# Linear dispersion and the threshold for a split-off isotopic mode

## Model and result

Take a model of a deuterium-terminated Si(111)-(1×1) surface that carries a single Si–H bond. Each bond has one coordinate $u_i$, the stretch along the surface normal. The sites $\mathbf R_i$ form an infinite triangular lattice with spacing $a$ and cell area $A=\sqrt3a^2/2$. The substrate is rigid and does not screen.

A stretch $u_i$ creates a point dipole $Qu_i$ along the normal. The dipoles interact by the instantaneous Coulomb law in vacuum, so retardation is absent. Two parallel dipoles normal to their separation $R$ have the energy $+Q^2u_iu_j/(4\pi\varepsilon_0R^3)$. With a spring constant $k$ and host mass $m$, the host modes $u_i\propto e^{i\mathbf q\cdot\mathbf R_i}$ obey

$$
\omega_{\mathbf q}^2=\omega_s^2+g\,U(\mathbf q),\qquad
\omega_s^2=\frac km,\qquad g=\frac{Q^2}{4\pi\varepsilon_0m},\qquad
U(\mathbf q)=\sum_{\mathbf R\ne0}\frac{e^{i\mathbf q\cdot\mathbf R}}{R^3}.
$$

All $\omega_{\mathbf q}^2$ are taken to be positive. Write $U_0=U(0)$ and $q=|\mathbf q|$. Since

$$
U_0-U(\mathbf q)=\sum_{\mathbf R\ne0}\frac{1-\cos(\mathbf q\cdot\mathbf R)}{R^3}\ge0,
$$

the band top is $\omega_{\rm top}^2=\omega_s^2+gU_0$, at $\mathbf q=0$. Equality requires $\mathbf q\cdot\mathbf R$ to be a multiple of $2\pi$ for every lattice vector, so the top occurs at one point of the Brillouin zone.

At site 0 the mass is $m'=(1-\mu)m$, with $0<\mu<1$. The spring and the charge $Q$ stay the same. The zone average is

$$
\langle f\rangle=\frac{A}{4\pi^2}\int_{\rm BZ}f(\mathbf q)\,d^2q ,
$$

which is the limit of $(1/N)\sum_{\mathbf q}f$ for smooth $f$. For the singular average below, the integral defines the infinite-lattice value. This avoids the infinite $\mathbf q=0$ term of a finite periodic sum.

The result has two parts:

$$
U(\mathbf q)=U_0-\frac{2\pi q}{A}+\dots\quad(q\to0),
$$

$$
\text{a localized mode lies above the band if and only if } d>d_c,
\qquad d=\mu\,\omega_{\rm top}^2,\qquad
d_c=\left\langle\frac1{\omega_{\rm top}^2-\omega_{\mathbf q}^2}\right\rangle^{-1},
$$

with $0<d_c<\infty$. Here $d$ is the upward shift of squared frequency to which the mass change is equivalent at the band top. It differs from the change of the uncoupled squared frequency, which is $k/m'-k/m=\omega_s^2\mu/(1-\mu)$.

## First derivation: reciprocal space and a secular equation

### Step 1: the dipole sum

Use the Gamma-function integral

$$
\frac1{R^3}=\frac{2}{\sqrt\pi}\int_0^\infty t^{1/2}e^{-tR^2}\,dt
$$

and split it at $t=\eta^2$, where $\eta>0$ is an arbitrary inverse length. The part with $t>\eta^2$ gives the short-range sum

$$
U_{\rm sr}(\mathbf q)=\sum_{\mathbf R\ne0}\frac{\cos(\mathbf q\cdot\mathbf R)}{R^3}
\left[\operatorname{erfc}(\eta R)+\frac{2\eta R}{\sqrt\pi}e^{-\eta^2R^2}\right].
$$

In the part with $t<\eta^2$, add and subtract the term $\mathbf R=0$. Poisson summation over the reciprocal lattice vectors $\mathbf G$ reads

$$
\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}e^{-tR^2}
=\frac{\pi}{At}\sum_{\mathbf G}e^{-|\mathbf q+\mathbf G|^2/4t}.
$$

With $t=s^2$ and $\kappa=|\mathbf q+\mathbf G|$, the remaining integral is

$$
\int_0^{\eta}e^{-\kappa^2/4s^2}ds
=\eta e^{-\kappa^2/4\eta^2}-\frac{\sqrt\pi\,\kappa}{2}\operatorname{erfc}\frac{\kappa}{2\eta}.
$$

Both sides vanish for $\eta\to0$ and have the same derivative with respect to $\eta$. Collecting the factors gives

$$
U(\mathbf q)=U_{\rm sr}(\mathbf q)-\frac{4\eta^3}{3\sqrt\pi}
+\sum_{\mathbf G}\left[\frac{4\sqrt\pi\,\eta}{A}e^{-\kappa^2/4\eta^2}
-\frac{2\pi\kappa}{A}\operatorname{erfc}\frac{\kappa}{2\eta}\right].
$$

Now let $q\to0$. The short-range sum and the terms with $\mathbf G\ne0$ are smooth near $\mathbf q=0$. Their total is even in $\mathbf q$, because a Bravais lattice contains $-\mathbf R$ with each $\mathbf R$. They therefore contribute a constant and terms of order $q^2$. The term $\mathbf G=0$ has $\kappa=q$ and expands as

$$
\frac{4\sqrt\pi\,\eta}{A}-\frac{2\pi q}{A}+O(q^2).
$$

Hence

$$
U(\mathbf q)=U_0-\frac{2\pi q}{A}+O(q^2).
$$

The linear term does not depend on the splitting parameter $\eta$.

The full dipole sum leaves its maximum at $q=0$ with a finite slope, tangent to the straight line $U_0-2\pi q/A$, and bends above that line as $q$ grows. Both are plotted in units of $1/a^3$ against $qa$, with $\mathbf q$ along a nearest-neighbour direction of the lattice.

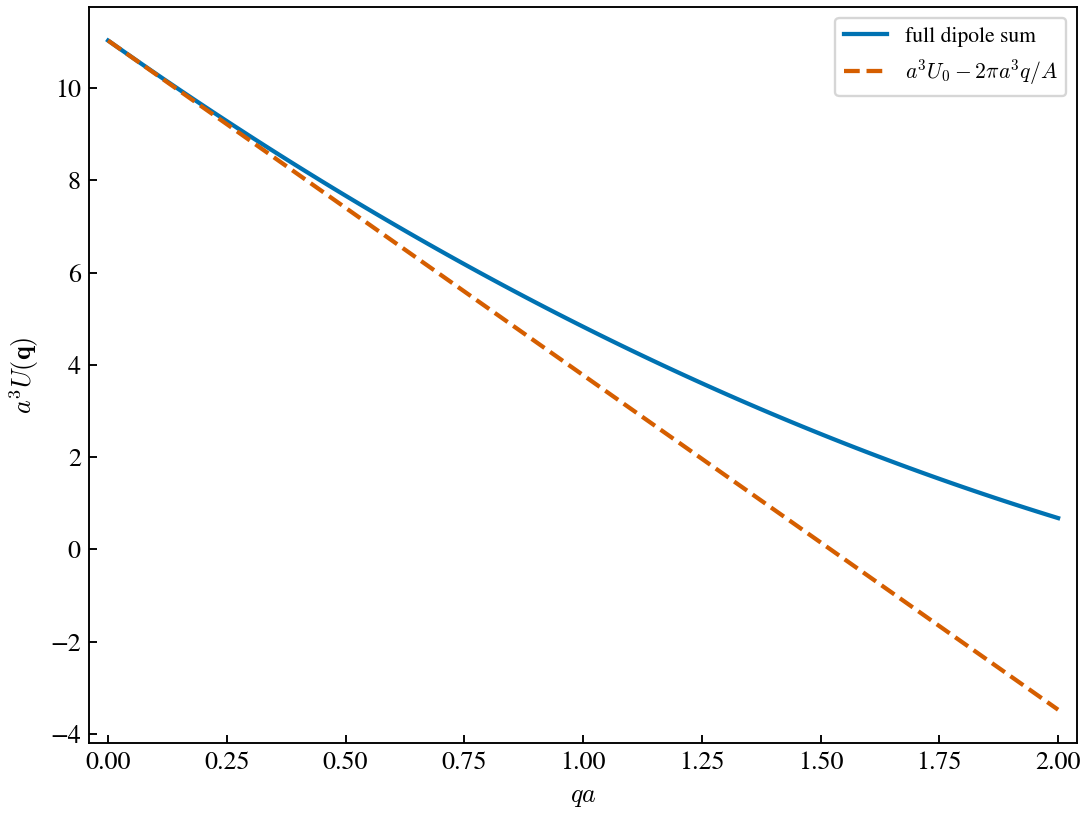

### Step 2: the equation for the impurity mode

Let $H$ be the host matrix, with eigenvalues $\omega_{\mathbf q}^2$. The lighter mass changes the inertial term at site 0. After division by $m$, the equations of motion are

$$
\omega^2u_i-\sum_jH_{ij}u_j=\mu\omega^2u_0\,\delta_{i0}.
$$

The right side is what a site shift of size $\mu\omega^2$ would produce. Above the band, $\omega^2-H$ can be inverted:

$$
u_i=\mu\omega^2u_0\left\langle\frac{e^{i\mathbf q\cdot\mathbf R_i}}{\omega^2-\omega_{\mathbf q}^2}\right\rangle .
$$

If $u_0$ vanished, all $u_i$ would vanish. Setting $i=0$ and dividing by $u_0$ therefore gives

$$
1=\mu\left\langle\frac{\omega^2}{\omega^2-\omega_{\mathbf q}^2}\right\rangle\equiv S(\omega^2).
$$

For a root above the band, the function $1/(\omega^2-\omega_{\mathbf q}^2)$ is bounded. Its Fourier coefficients $u_i$ are square-summable, so the mode is localized.

### Step 3: when a root exists

The derivative is

$$
\frac{dS}{d(\omega^2)}=-\mu\left\langle\frac{\omega_{\mathbf q}^2}{(\omega^2-\omega_{\mathbf q}^2)^2}\right\rangle<0 .
$$

As $\omega^2$ rises from the band top to infinity, $S$ falls continuously from

$$
S(\omega_{\rm top}^2)=\mu\omega_{\rm top}^2\left\langle\frac1{\omega_{\rm top}^2-\omega_{\mathbf q}^2}\right\rangle=\frac d{d_c}
$$

to $\mu<1$. A root exists if and only if $d/d_c>1$, and then there is one root. At $d=d_c$ the value 1 is reached at the band edge, not above it.

### Step 4: why the threshold is finite and nonzero

Near the zone centre, $\omega_{\rm top}^2-\omega_{\mathbf q}^2\simeq 2\pi gq/A$. A small disc of radius $q_1$ contributes, to leading order,

$$
\frac{A}{4\pi^2}\int_0^{q_1}\frac{2\pi q\,dq}{2\pi gq/A}=\frac{A^2q_1}{4\pi^2g}.
$$

The factor $q$ of the area element cancels the $q$ in the denominator. Outside the disc the denominator is continuous and has a positive minimum. The average is therefore finite and positive, and so is $d_c$.

If the denominator near the top were proportional to $q^2$, the integral would contain $\int dq/q$ and diverge at its lower limit. The threshold would then be zero. The linear dispersion is what makes it nonzero here.

## Second derivation: real space and a variational test

### Step 1: the dipole sum as a Riemann sum

Let $\mathbf n$ be the unit vector along $\mathbf q$ and set $\mathbf x=q\mathbf R$. Then

$$
U_0-U(\mathbf q)=\frac qA\sum_{\mathbf x\ne0}(q^2A)\,f(\mathbf x),
\qquad f(\mathbf x)=\frac{1-\cos(\mathbf n\cdot\mathbf x)}{x^3}.
$$

The points $\mathbf x$ form a lattice with cell area $q^2A$, which shrinks to zero as $q\to0$. Near the origin $f\le1/(2x)$, and far away $f\le2/x^3$. Both bounds are integrable in the plane. The sums over $x<\delta$ and $x>L$ are therefore bounded by constants times $\delta$ and $1/L$, uniformly for small $q$. On the ring between them $f$ is continuous, so the Riemann sum converges to the integral. Letting $\delta\to0$ and $L\to\infty$ afterwards gives

$$
\lim_{q\to0}\frac{U_0-U(\mathbf q)}{q}=\frac1A\int f(\mathbf x)\,d^2x .
$$

In polar coordinates, with $\mathbf n\cdot\mathbf x=x\cos\varphi$, integration by parts and the Dirichlet integral give

$$
\int_0^\infty\frac{1-\cos(x\cos\varphi)}{x^2}\,dx=\frac\pi2|\cos\varphi| .
$$

The angular integral is

$$
\int_0^{2\pi}\frac\pi2|\cos\varphi|\,d\varphi=2\pi .
$$

Thus $U(\mathbf q)=U_0-2\pi q/A+o(q)$, for every direction of $\mathbf q$.

### Step 2: a test for a mode above the band

Let $K=mH$ be the force-constant matrix and $M$ the diagonal mass matrix with the impurity. The squared frequencies form the spectrum of $M^{-1/2}KM^{-1/2}$. This operator is bounded and symmetric, and it differs from $H$ by a matrix of finite rank. By Weyl's theorem, its essential spectrum is the host band. Any spectrum above the band then consists of isolated eigenvalues with square-summable eigenvectors.

By the variational principle, such an eigenvalue exists if and only if some square-summable $u$ satisfies

$$
\frac{u^\dagger Ku}{u^\dagger Mu}>\omega_{\rm top}^2 .
$$

Insert $u^\dagger Mu=m\left(\sum_i|u_i|^2-\mu|u_0|^2\right)$ and define $v(\mathbf q)=\sum_iu_ie^{-i\mathbf q\cdot\mathbf R_i}$. Then $u_0=\langle v\rangle$, and the condition becomes

$$
\langle D|v|^2\rangle<d\,|\langle v\rangle|^2,\qquad
D(\mathbf q)=\omega_{\rm top}^2-\omega_{\mathbf q}^2,\qquad d=\mu\omega_{\rm top}^2 .
$$

### Step 3: the smallest sufficient strength

By Step 1, $D$ is proportional to $q$ near its single zero, so $\langle1/D\rangle$ is finite in two dimensions. Write $v=D^{-1/2}\,(D^{1/2}v)$ and apply the Cauchy–Schwarz inequality:

$$
|\langle v\rangle|^2\le\left\langle\frac1D\right\rangle\langle D|v|^2\rangle
=\frac{\langle D|v|^2\rangle}{d_c}.
$$

If $d\le d_c$, then $d|\langle v\rangle|^2\le\langle D|v|^2\rangle$ for every $v$. No mode exists above the band.

If $d>d_c$, choose $v_\delta=1/(D+\delta)$ with $\delta>0$. This function is bounded, so it belongs to a square-summable displacement. It satisfies

$$
\langle Dv_\delta^2\rangle<\langle v_\delta\rangle .
$$

As $\delta\to0$, $\langle v_\delta\rangle$ rises to $\langle1/D\rangle=1/d_c$. For small enough $\delta$ this gives $d\langle v_\delta\rangle>1$, and hence

$$
d\langle v_\delta\rangle^2>\langle v_\delta\rangle>\langle Dv_\delta^2\rangle .
$$

The condition of Step 2 is met, and a localized mode exists. This proves the threshold without solving for the mode.

## Numbers for the model surface

### The lattice average

Let $w=a^3(U_0-U)$ and $J=\langle1/w\rangle$. Then $d_c=g/(a^3J)$. The hexagonal zone consists of 12 congruent triangles. One of them is covered by

$$
\mathbf q=\frac{2\pi}{a}\left(\frac{\sigma\tau}{3},\frac{\sigma}{\sqrt3}\right),
\qquad 0\le\sigma,\tau\le1,
$$

with one lattice vector along the first axis. The Jacobian gives

$$
J=2\int_0^1d\tau\int_0^1d\sigma\,\frac{\sigma}{w(\sigma,\tau)} .
$$

The linear dispersion keeps this integrand finite at $\sigma=0$. Evaluating $U$ from the split sum and the integral by the midpoint rule gives $a^3U_0=$ 11.03 and $J=$ 0.104. The threshold is $d_c=$ 9.64 $g/a^3$.

An upper bound follows from the Cauchy–Schwarz inequality with $v=1$. Since $U$ has no term $\mathbf R=0$, $\langle U\rangle=0$ and $\langle D\rangle=gU_0$. Therefore $d_c\le gU_0$: the threshold does not exceed the distance from $\omega_s^2$ to the band top.

### Hydrogen in the deuterated layer

The assumed parameters are a spacing $a$ of 3.8 Å, a dynamic charge $Q$ of 0.1 elementary charges, and an uncoupled host wavenumber of 1500 cm$^{-1}$. The given masses are $m=$ 2 amu and $m'=$ 1 amu. The frequencies below belong to this model.

| Quantity | Value |
|---|---|
| Band top, $\omega_{\rm top}/2\pi c$ | 1501.3 cm$^{-1}$ |
| Threshold, $d_c/(2\pi c)^2$ | 3440 cm$^{-2}$ |
| Critical mass defect, $\mu_c=d_c/\omega_{\rm top}^2$ | 0.00153 |
| Mass defect of the impurity, $\mu$ | 0.500 |

Since $\mu>\mu_c$, the Si–H stretch of the model splits off above the Si–D band.

Its frequency can be bracketed without solving the secular equation. A displacement of site 0 alone has the Rayleigh quotient $k/m'$, which is a lower bound on the highest squared frequency. In the secular equation, replacing each $\omega_{\mathbf q}^2$ by $\omega_{\rm top}^2$ cannot lower the average, so $1\le\mu\omega^2/(\omega^2-\omega_{\rm top}^2)$. Together,

$$
\omega_s\sqrt{\frac m{m'}}\le\omega\le\omega_{\rm top}\sqrt{\frac m{m'}} .
$$

The model's impurity mode lies between 2121.3 and 2123.2 cm$^{-1}$.

## What each route assumes

Both routes assume harmonic motion, one normal coordinate per site, a rigid unscreened substrate, instantaneous point-dipole coupling, and an infinite periodic host with positive squared frequencies. Both change one mass and keep its spring and dynamic charge.

**The first route** uses Poisson summation and the inversion symmetry of the lattice. These give a remainder of order $q^2$ in the dispersion. The threshold follows from inverting the host matrix and from the monotonic secular function. This route also gives the equation for the mode frequency and shows that there is one split-off mode.

**The second route** uses integrable bounds on the real-space summand, which give a remainder $o(q)$. The threshold follows from Weyl's theorem, the variational principle and the Cauchy–Schwarz inequality. It does not use the secular equation.